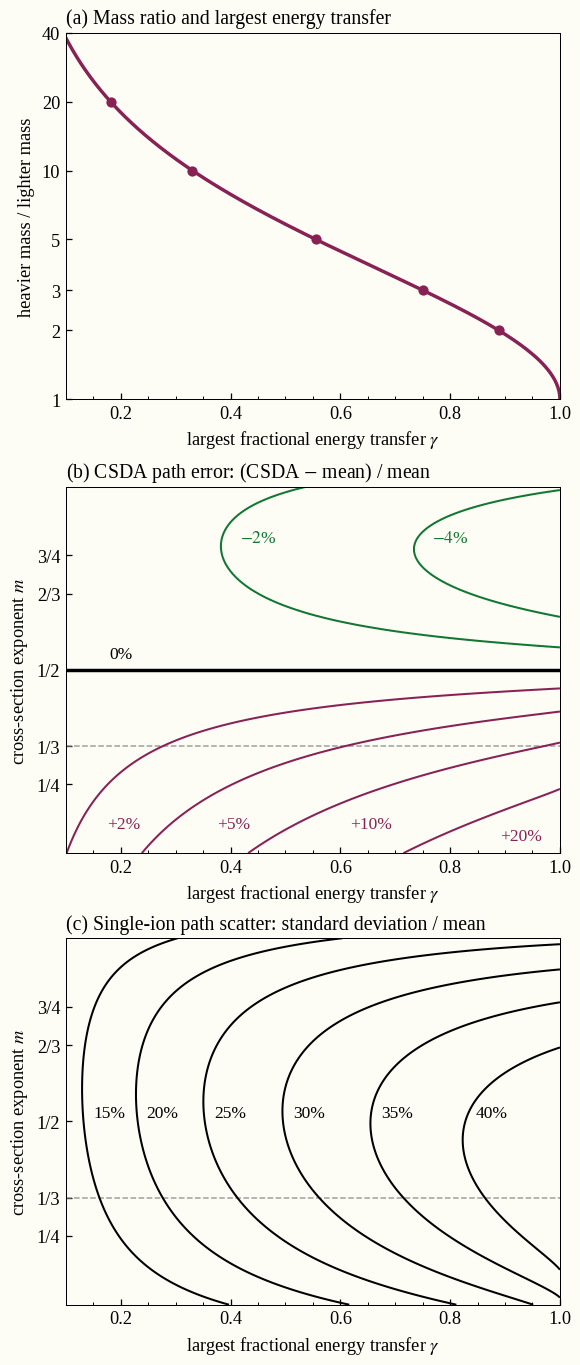

**Problem.** Ions slow down in an amorphous target by independent elastic collisions with atoms at rest. An ion of energy $E$ transfers an energy $T$ with cross section $d\sigma\propto E^{-m}T^{-1-m}dT$, up to $T=\gamma E$. Electronic losses are neglected, and each ion is followed to zero energy. Take $m=1/3$, the dashed lines.

The continuous slowing-down approximation (CSDA) replaces the collisions by a smooth energy loss. You want to expose its error in the mean path length by simulating single ions, collision by collision. How many ions must you follow if the error is to equal two standard errors of your simulated mean? Compare two ion–target pairs, with mass ratios 4.4 (pair A) and 12 (pair B).

**Set-up.** Let $b$ be the CSDA error and $s$ the single-ion scatter, both relative to the mean path. The mean of $n$ ions has relative standard error $s/\sqrt n$. Setting $|b|=2s/\sqrt n$ gives

$$n=4\left(\frac{s}{b}\right)^2 .$$

**Pair A.** In (a), a ratio of 4.4 lies just below the point at 5, so $\gamma\approx0.6$. In (b), go up from there to the dashed line: you arrive at the +5% contour. In (c), the same position falls between two contours, nearer the left one, so $s\approx32\%$. Then

$$n_A\approx4\left(\frac{32}{5}\right)^2\approx160 .$$

**Pair B.** Start in (a) slightly above the point at 10 and carry that $\gamma$ down to both dashed lines. You land close to a labelled contour in each panel. Put the two labels into the formula:

$$n_B\approx400 .$$

**Why the quieter pair needs more ions.** Pair B has less scatter, yet its CSDA error is harder to detect. Two scalings explain this when $\gamma$ is small:

- The slowing down is shared among roughly $1/\gamma$ important collisions. Their independent fluctuations partly average out, so $s^2\propto\gamma$.
- The mean path grows as $E^{2/3}$. The CSDA follows the tangent to this curve across each energy loss, and so misses its curvature. That error grows as $T^2$, while the loss itself grows as $T$, so $b\propto\gamma$.

Together, $n\propto s^2/b^2\propto1/\gamma$. Check this with your two readings of $\gamma$: their ratio is a little over 2, and $n_B/n_A\approx2.5$. The scaling holds fairly well even though pair A's $\gamma$ is not small.

**One step further.** Keep pair A's $\gamma$ but move up to $m=1/2$. In (b) you are on the thick line, while in (c) the scatter is still above 30%. Now $n$ diverges: the CSDA gives the exact mean path, although individual ions still stray widely from it.